How fast steam flow thins a silica scale: the laminar recession law

A plate of Si₃N₄ carries a silica scale. Hot steam flows along it, and silica leaves as the vapour Si(OH)₄. This guide derives the mean rate at which the outer silica surface recedes. At each "Predict", cover the lines below and try the step yourself.

1. Premises and conventions

The plate is flat, with length L along the flow. The coordinate x runs downstream from the leading edge and y runs from the silica into the gas. The recession rate r is the volume of silica removed by vaporization per unit area and time, averaged over L. Growth of new silica underneath is not counted in r.

(a) The flow is steady, two-dimensional and laminar. It has uniform outer speed v and no pressure gradient, and the boundary-layer equations hold.
(b) Temperature T, density ρ, viscosity μ and diffusivity D are uniform. Write ν = μ/ρ.
(c) Si(OH)₄ is dilute. Its release changes neither the flow nor the steam pressure at the wall, and the gas velocity at the wall is taken as zero.
(d) The gas touching the silica is in equilibrium with it. The arriving gas contains no Si(OH)₄.
(e) The gas is ideal. At fixed T and composition, μ is independent of the total pressure P, and D is proportional to 1/P.
(f) The surface recedes so slowly that the plate counts as fixed and flat.

The dimensionless groups are Re = vL/ν and Sc = ν/D.

2. The vapour pressure at the wall

The reaction is

SiO₂(s) + 2 H₂O(g) ⇌ Si(OH)₄(g).

Predict: how does the equilibrium pressure of Si(OH)₄ respond when the steam pressure doubles?

Pure solid silica has activity 1. With standard pressure P° and equilibrium constant K, the law of mass action reads

K = (p_eq/P°) / (p_w/P°)²,

where p_w is the steam pressure. Hence

p_eq = K p_w²/P°. (1)

Doubling p_w makes p_eq four times larger. The ideal-gas law gives the molar concentration at the wall:

c_eq = p_eq/(RT). (2)

3. Equations for the moving gas

Let u and w be the velocities along x and y, and c the concentration of Si(OH)₄. Subscripts x and y denote partial derivatives. Conservation of mass, momentum and Si(OH)₄ gives

u_x + w_y = 0,
u u_x + w u_y = ν u_yy,
u c_x + w c_y = D c_yy. (3)

At y = 0, u = w = 0 and c = c_eq. Far from the wall, u = v and c = 0.

Predict: the time available for diffusion to position x is of order x/v. Which combination of y, x, v and ν can then serve as a single dimensionless coordinate?

A diffusion length of order √(νx/v) suggests

s = y √(v/(νx)).

Try a stream function ψ = √(νvx) f(s), with u = ψ_y and w = −ψ_x. This satisfies mass conservation identically. A prime denotes a derivative with respect to the function's own argument. Since s_x = −s/(2x),

u = v f′,
w = ½ √(νv/x) (s f′ − f).

Insert these into the momentum equation. Its left side becomes

−(v²/2x) s f′f″ + (v²/2x)(s f′ − f) f″ = −(v²/2x) f f″.

Its right side is (v²/x) f‴. Therefore

f‴ + ½ f f″ = 0, with f(0) = f′(0) = 0 and f′(∞) = 1. (4)

Now write c = c_eq [1 − θ(s)]. The two convective terms are

u c_x = (v c_eq/2x) s f′θ′,
w c_y = −(v c_eq/2x)(s f′ − f) θ′.

Their sum is (v c_eq/2x) f θ′. The diffusion term D c_yy equals −(v c_eq/x) θ″/Sc. Equating the two gives

θ″ + ½ Sc f θ′ = 0, with θ(0) = 0 and θ(∞) = 1. (5)

4. Solving for the wall gradient

Let a = f″(0).

Predict: equation (4) says f‴/f″ = −½ f, and equation (5) says θ″/θ′ = −½ Sc f. What relation between θ′ and f″ follows?

The logarithmic derivative of θ′ is Sc times that of f″. Integrating from the wall gives

θ′(s) = θ′(0) [f″(s)/a]^Sc.

Since θ rises from 0 to 1, the integral of θ′ is 1. Call the wall gradient B(Sc):

B(Sc) = θ′(0) = 1 / ∫₀^∞ [f″(s)/a]^Sc ds. (6)

For Sc = 1 the integral is f′(∞)/a = 1/a, so B(1) = a.

5. Finding the constant a

The condition on f′ lies at infinity, while a is needed at the wall. A change of scale turns this into a problem that starts at the wall. Put

f(s) = a^(1/3) F(ξ), with ξ = a^(1/3) s.

Then f′ = a^(2/3) F′ and f″ = a F″. Both terms of (4) acquire the factor a^(4/3), so

F‴ + ½ F F″ = 0, with F(0) = F′(0) = 0 and F″(0) = 1. (7)

Predict: how does the condition f′(∞) = 1 now determine a?

It reads a^(2/3) F′(∞) = 1. Integrating F‴/F″ = −½ F gives

F″ = exp(−Φ), where Φ(ξ) = ½ ∫₀^ξ F dξ′.

Define

I(Sc) = ∫₀^∞ exp(−Sc Φ) dξ.

Because F′(0) = 0, F′(∞) = I(1). With ds = a^(−1/3) dξ in (6), the results are

a = I(1)^(−3/2),
B(Sc) = a^(1/3)/I(Sc). (8)

To evaluate I, insert the power series

F = Σ c_k ξ^(3k+2)/(3k+2)!, with c₀ = 1.

Matching the powers of ξ in (7) gives, for n ≥ 1,

c_n = −½ Σ_r C(3n−1, 3r) c_r c_(n−1−r), with r from 0 to n−1,

where C(m, k) is the binomial coefficient. Use ten terms up to ξ = 3. Beyond that point, continue F along its tangent.

Predict: does the tangent overestimate or underestimate the remaining part of I?

F″ is positive, so F lies above its tangent. The tangent makes Φ too small and the remaining integral too large. Conversely, F‴ is negative, so F lies below the parabola with the same value, slope and curvature at ξ = 3. That parabola makes the remaining integral too small. Switching from tangent to parabola changes I(1) by the fraction 7 × 10⁻⁵. The tangent calculation gives

I(1) = 2.09,
a = 0.332,
2a = 0.664.

6. Where the power 1/3 comes from

Near the wall, F = ξ²/2 to leading order, so Φ = ξ³/12 to leading order.

Predict: if Sc is very large, which part of the gas determines I(Sc)?

Φ increases with ξ. The contribution from beyond any fixed positive ξ therefore falls exponentially with Sc, and the region next to the wall determines the integral. Put ξ = t Sc^(−1/3). The exponent Sc Φ tends to t³/12, and

I(Sc) → Sc^(−1/3) ∫₀^∞ exp(−t³/12) dt = Γ(4/3) (12/Sc)^(1/3).

With (8),

B(Sc) → a^(1/3) Sc^(1/3) / [12^(1/3) Γ(4/3)] as Sc → ∞. (9)

Thus the large-Sc limit supplies the exponent 1/3, while Sc = 1 supplies the value a. The compact law combines them in the approximation

B(Sc) ≈ a Sc^(1/3). (10)

It is an equality at Sc = 1. As Sc → ∞, the ratio of the true B to this approximation tends to 1.020. The numerical illustration evaluates the same ratio at its own Sc.

The ratio of the true B(Sc) to a Sc^(1/3) is plotted against Sc, with the limit for Sc → ∞ and the Sc of the numerical illustration marked. The curve crosses 1 at Sc = 1, so the compact law overestimates the wall gradient at smaller Sc and underestimates it at larger Sc. Towards large Sc the curve levels off at the limit 1.020.

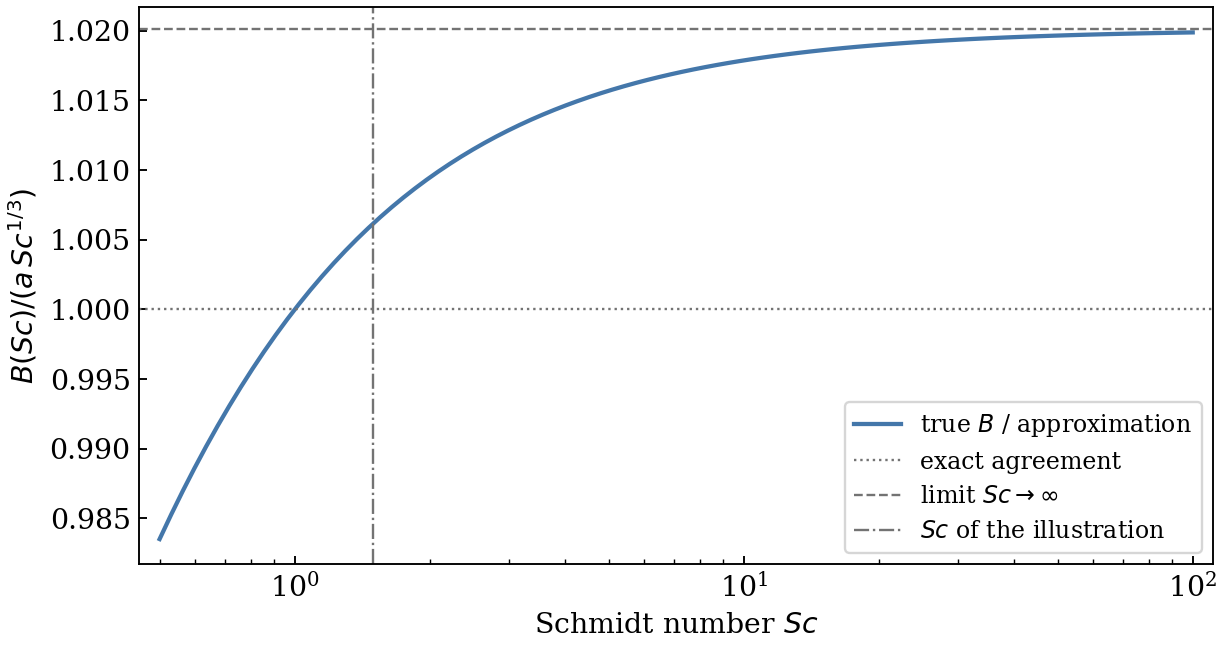

7. From wall gradient to mean recession

Fick's law gives the molar flux leaving the wall at x:

J(x) = −D c_y(x, 0) = D c_eq B(Sc) √(v/(νx)). (11)

Predict: is the average over the plate equal to the flux at x = L, or a multiple of it?

The average of x^(−1/2) is

(1/L) ∫₀^L x^(−1/2) dx = 2 L^(−1/2).

The average is twice the flux at x = L:

J_mean = 2 B(Sc) Re^(1/2) D c_eq/L. (12)

Each mole of Si(OH)₄ carries away one mole of SiO₂. If V_m is the molar volume of silica, r = V_m J_mean. Insert (2) and (10):

r = 0.664 V_m Re^(1/2) Sc^(1/3) D p_eq/(L R T). (13)

This is the laminar-flow recession law. Its numerical factor is 2a. The factor 2 comes from averaging along the plate, and a comes from the velocity profile.

8. Pressure and speed

Let X be the fixed mole fraction of steam, so p_w = X P.

Predict: Re, D and p_eq all depend on P. What is the net power?

At fixed T, X and L:

Re^(1/2) ∝ (P v)^(1/2), because ρ ∝ P.
Sc is independent of P, because ρD is.
D ∝ P^(−1).
p_eq = K X² P²/P° ∝ P².

Multiplying the powers gives ½ − 1 + 2 = 3/2, and therefore

r ∝ v^(1/2) P^(3/2). (14)

Four times the speed doubles r. Four times the total pressure multiplies r by 8. These statements require the flow to remain laminar and premises (a) to (f) to remain satisfied.

9. Numerical illustration: silica scale on Si₃N₄

Consider a model plate with L = 2 cm at T = 1500 K and P = 1 MPa. The gas moves at v = 20 m/s and is a mixture of steam and nitrogen with X = 0.5. The standard pressure is P° = 0.1 MPa. The molecular masses are 18 amu for steam and 28 amu for nitrogen.

The remaining parameters are assumed:

K = 3 × 10⁻⁶
μ = 5.5 × 10⁻⁵ Pa s
D at P° = 2 cm²/s
V_m = 27 cm³/mol

The result therefore belongs to this model system.

Predict: before calculating r, which quantities must be found at the operating pressure?

They are ρ, D and p_eq. With the mean molecular mass m = X m_w + (1 − X) m_c, where w denotes steam and c the nitrogen carrier, and Boltzmann's constant k_B:

ρ = P m/(k_B T) = 1.84 kg/m³
D = (D at P°) P°/P = 0.200 cm²/s
p_eq = K (X P)²/P° = 7.50 Pa

The ratio p_eq/P is 7.5 × 10⁻⁶, in keeping with the dilute premise. The groups are

Re = ρvL/μ = 1.34 × 10⁴
Sc = μ/(ρD) = 1.49

At this Sc, the ratio of the true B to a Sc^(1/3) is 1.006. Equation (13) gives

r = 1.43 nm/s.

This is the mean recession rate of the outer silica surface in the model.